## Collective and kinetic heat flow in model diamond with 1.1 percent and 0.1 percent $^{13}$C

### Problem

I compare two bulk crystals at $T=$ 300 K that differ in their $^{13}$C fraction $c$: 1.1 percent in sample A and 0.1 percent in sample B. I want the conductivity

- without normal processes (kinetic limit),
- with dominant normal processes (Ziman's collective limit),
- at a finite normal rate, from Callaway's equation and from the kinetic-collective interpolation.

**Data and premises**

- Three Debye branches share one speed, assumed to be $v=$ 13500 m/s, so $\omega=vq$. The Debye temperature is $\theta=$ 2250 K (compiled value, Råsander 2015).
- The isotope masses are 12 amu and 13.00335 amu.
- With $x=\hbar\omega/k_BT$, the umklapp rate is $a_Ux^2$ and the normal rate is $1/\tau_N=a_Nx$. I take the assumed values $a_U=$ 3 × 10⁹ s$^{-1}$ and $a_N=$ 10¹⁰ s$^{-1}$ at this temperature.
- Resistive rates add, there is no boundary scattering, and $c$ changes the isotope rate alone.

The conductivities below are therefore those of the model.

### Solution

**1. From the Boltzmann equation to one average.** Let $G=dT/dz$, let $\vartheta$ be the angle between $\mathbf q$ and $z$, and let $n_0$ be the Bose function. Resistive processes relax $n$ towards $n_0$. Normal processes relax it towards a drifting distribution $n_u$, in which $\hbar\omega$ is replaced by $\hbar\omega-\hbar q_zu$. In the steady state, to first order in $G$,

$$v\cos\vartheta\,G\,\frac{\partial n_0}{\partial T}=-\frac{n-n_0}{\tau_R}-\frac{n-n_u}{\tau_N}.$$

I write $n-n_0=-v\cos\vartheta\,G\,f(x)\,\partial n_0/\partial T$. Because $q/\omega=1/v$, the drift term has the same form with a constant in place of $f$: $n_u-n_0=-v\cos\vartheta\,G\,\beta\,\partial n_0/\partial T$, where $\beta=-uT/(v^2G)$. Hence

$$1=\frac{f}{\tau_R}+\frac{f-\beta}{\tau_N}.$$

Both the heat flux and the crystal momentum carry the weight

$$w(x)=\frac{x^4e^x}{(e^x-1)^2}=\frac{x^4}{4\sinh^2(x/2)},\qquad \langle y\rangle=\frac{\int_0^{\theta/T}w\,y\,dx}{\int_0^{\theta/T}w\,dx}.$$

The angular average of $\cos^2\vartheta$ is $1/3$, so $\kappa=\tfrac13Cv^2\langle f\rangle$, with $C$ the heat capacity per volume.

Normal processes conserve momentum, so $\langle(f-\beta)/\tau_N\rangle=0$. With $1/\tau_C=1/\tau_R+1/\tau_N$, I solve for $f=\tau_C(1+\beta/\tau_N)$, and then $f-\beta=\tau_C(1-\beta/\tau_R)$. This fixes $\beta$ and gives

$$\kappa=\frac{Cv^2}{3}\left[\langle\tau_C\rangle+\frac{\langle\tau_C/\tau_N\rangle^2}{\langle\tau_C/(\tau_N\tau_R)\rangle}\right],\qquad \beta=\frac{\langle\tau_C/\tau_N\rangle}{\langle\tau_C/(\tau_N\tau_R)\rangle}.$$

**2. The two limits.** I scale all normal rates by a common factor. When it goes to zero, $f\to\tau_R$. When it goes to infinity, $\tau_C/\tau_N\to1$ and $f\to\beta\to1/\langle1/\tau_R\rangle$. So

$$\kappa_{\rm kin}=\frac{Cv^2}{3}\langle\tau_R\rangle,\qquad \kappa_{\rm coll}=\frac{Cv^2}{3}\,\frac{1}{\langle1/\tau_R\rangle}.$$

Jensen's inequality for the convex function $1/y$ gives $\kappa_{\rm coll}\le\kappa_{\rm kin}$.

The Callaway value lies between them. I multiply the equation for $f$ by $f$, average, and use momentum conservation:

$$\langle f\rangle=\langle f^2/\tau_R\rangle+\langle(f-\beta)^2/\tau_N\rangle\ \ge\ \langle f^2/\tau_R\rangle.$$

Cauchy-Schwarz gives $\langle f\rangle^2\le\langle\tau_R\rangle\langle f^2/\tau_R\rangle$, hence $\langle f\rangle\le\langle\tau_R\rangle$. Averaging the equation for $f$ itself gives $\langle f/\tau_R\rangle=1$. Then $1\le\langle1/\tau_R\rangle\langle f^2/\tau_R\rangle$, hence $\langle f\rangle\ge1/\langle1/\tau_R\rangle$.

**3. The interpolation.** Suppose $\tau_N=\rho\,\tau_R$ with $\rho$ independent of frequency, and set $\Sigma=1/(1+\rho)$. Then $\tau_C=(1-\Sigma)\tau_R$ and $\tau_C/\tau_N=\Sigma$, and Callaway's expression becomes

$$\kappa=(1-\Sigma)\,\kappa_{\rm kin}+\Sigma\,\kappa_{\rm coll}.$$

The kinetic-collective model keeps this form for other rates and closes it with

$$\Sigma=\frac{1}{1+\langle\tau_N\rangle/\langle\tau_R\rangle}.$$

Here $\tau_N/\tau_R$ depends on $x$, so this is a closure, and I check it against Callaway's expression below.

**4. Isotope rate.** For uncorrelated masses, second-order perturbation theory in an isotropic crystal gives $1/\tau_I=\tfrac{\pi}{6}V_0\,g\,\omega^2D(\omega)$. Here $V_0$ is the volume per atom, $D=3\omega^2/(2\pi^2v^3)$ is the density of states per volume, and

$$g=\frac{c(1-c)(m_{13}-m_{12})^2}{[(1-c)m_{12}+c\,m_{13}]^2}.$$

Counting modes up to $\omega_D=k_B\theta/\hbar$ gives $1/V_0=\omega_D^3/(6\pi^2v^3)$. The speed cancels:

$$\frac1{\tau_I}=\frac{3\pi}{2}\,g\,\frac{\omega^4}{\omega_D^3}=a_Ix^4,\qquad a_I=\frac{3\pi}{2}\,g\left(\frac T\theta\right)^3\frac{k_BT}{\hbar}.$$

- Sample A: $g=$ 7.59 × 10⁻⁵, $a_I=$ 3.33 × 10⁷ s$^{-1}$.
- Sample B: $g=$ 6.98 × 10⁻⁶, $a_I=$ 3.06 × 10⁶ s$^{-1}$.

The resistive rate is $1/\tau_R=a_Ux^2+a_Ix^4$.

**5. Common prefactor.** The atomic density in the model is $1/V_0=$ 1.75 × 10²⁹ m$^{-3}$, and

$$C=\frac{9k_B}{V_0}\left(\frac T\theta\right)^3\int_0^{\theta/T}w\,dx=1.18 × 10⁶\ \mathrm{J\,m^{-3}\,K^{-1}}.$$

Thus $Cv^2/3=$ 7.16 × 10¹³ W m$^{-1}$ K$^{-1}$ s$^{-1}$. Multiplying by a time in seconds gives $\kappa$ in W m$^{-1}$ K$^{-1}$.

**6. Averages and conductivities.** The normal time is the same in both samples: $\langle\tau_N\rangle=$ 30.1 ps.

| Quantity | A | B | B/A |
|---|---|---|---|
| $\langle\tau_R\rangle$ (ps) | 44.4 | 47.2 | 1.06 |
| $1/\langle1/\tau_R\rangle$ (ps) | 12.4 | 16.0 | 1.29 |
| $\Sigma$ | 0.596 | 0.611 | 1.02 |
| $\kappa_{\rm kin}$ (W m$^{-1}$ K$^{-1}$) | 3180 | 3380 | 1.06 |
| $\kappa_{\rm coll}$ (W m$^{-1}$ K$^{-1}$) | 887 | 1150 | 1.29 |
| $\kappa$, Callaway (W m$^{-1}$ K$^{-1}$) | 1570 | 1770 | 1.13 |
| $\kappa$, interpolated (W m$^{-1}$ K$^{-1}$) | 1810 | 2020 | 1.11 |

For sample A the interpolation reads

$$\kappa=(1-0.596)\times 3180+0.596\times 887=1810\ \mathrm{W\,m^{-1}\,K^{-1}}.$$

The ratio of the interpolated to the Callaway value is 1.16 in A and 1.14 in B.

$a_N$ is varied in the figure for sample A, with $T=$ 300 K, $c=$ 1.1 percent and $a_U=$ 3 × 10⁹ s$^{-1}$ held fixed. Both the Callaway and the interpolated conductivity fall from the kinetic limit to the collective limit as normal processes become faster. In the crossover between the limits the interpolation lies above Callaway's result.

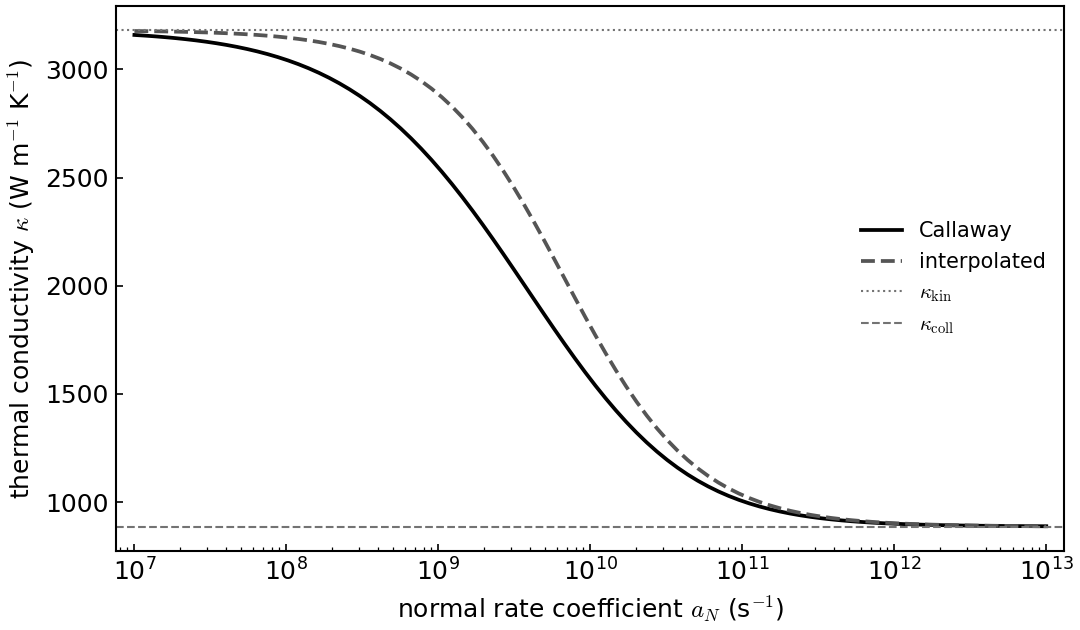

**7. Why the isotope gain depends on the regime.** I set $\varepsilon=a_I/a_U$ and expand to first order. Isotopes lower $\kappa_{\rm kin}$ by the fraction $\varepsilon/\langle x^{-2}\rangle$ and $\kappa_{\rm coll}$ by $\varepsilon\langle x^4\rangle/\langle x^2\rangle$. Since

$$\frac{\langle x^4\rangle}{\langle x^2\rangle}\ge\langle x^2\rangle\ge\frac1{\langle x^{-2}\rangle},$$

the collective limit is the more sensitive one at this order. The full integrals keep that ordering: purification from A to B raises $\kappa_{\rm kin}$ by 6.16 percent, the Callaway value by 12.9 percent and $\kappa_{\rm coll}$ by 29.3 percent.

Purification also lengthens $\langle\tau_R\rangle$ at fixed $\langle\tau_N\rangle$, so $\Sigma$ rises from 0.596 to 0.611. That moves weight towards the smaller, collective conductivity and offsets part of the gain in the interpolated value.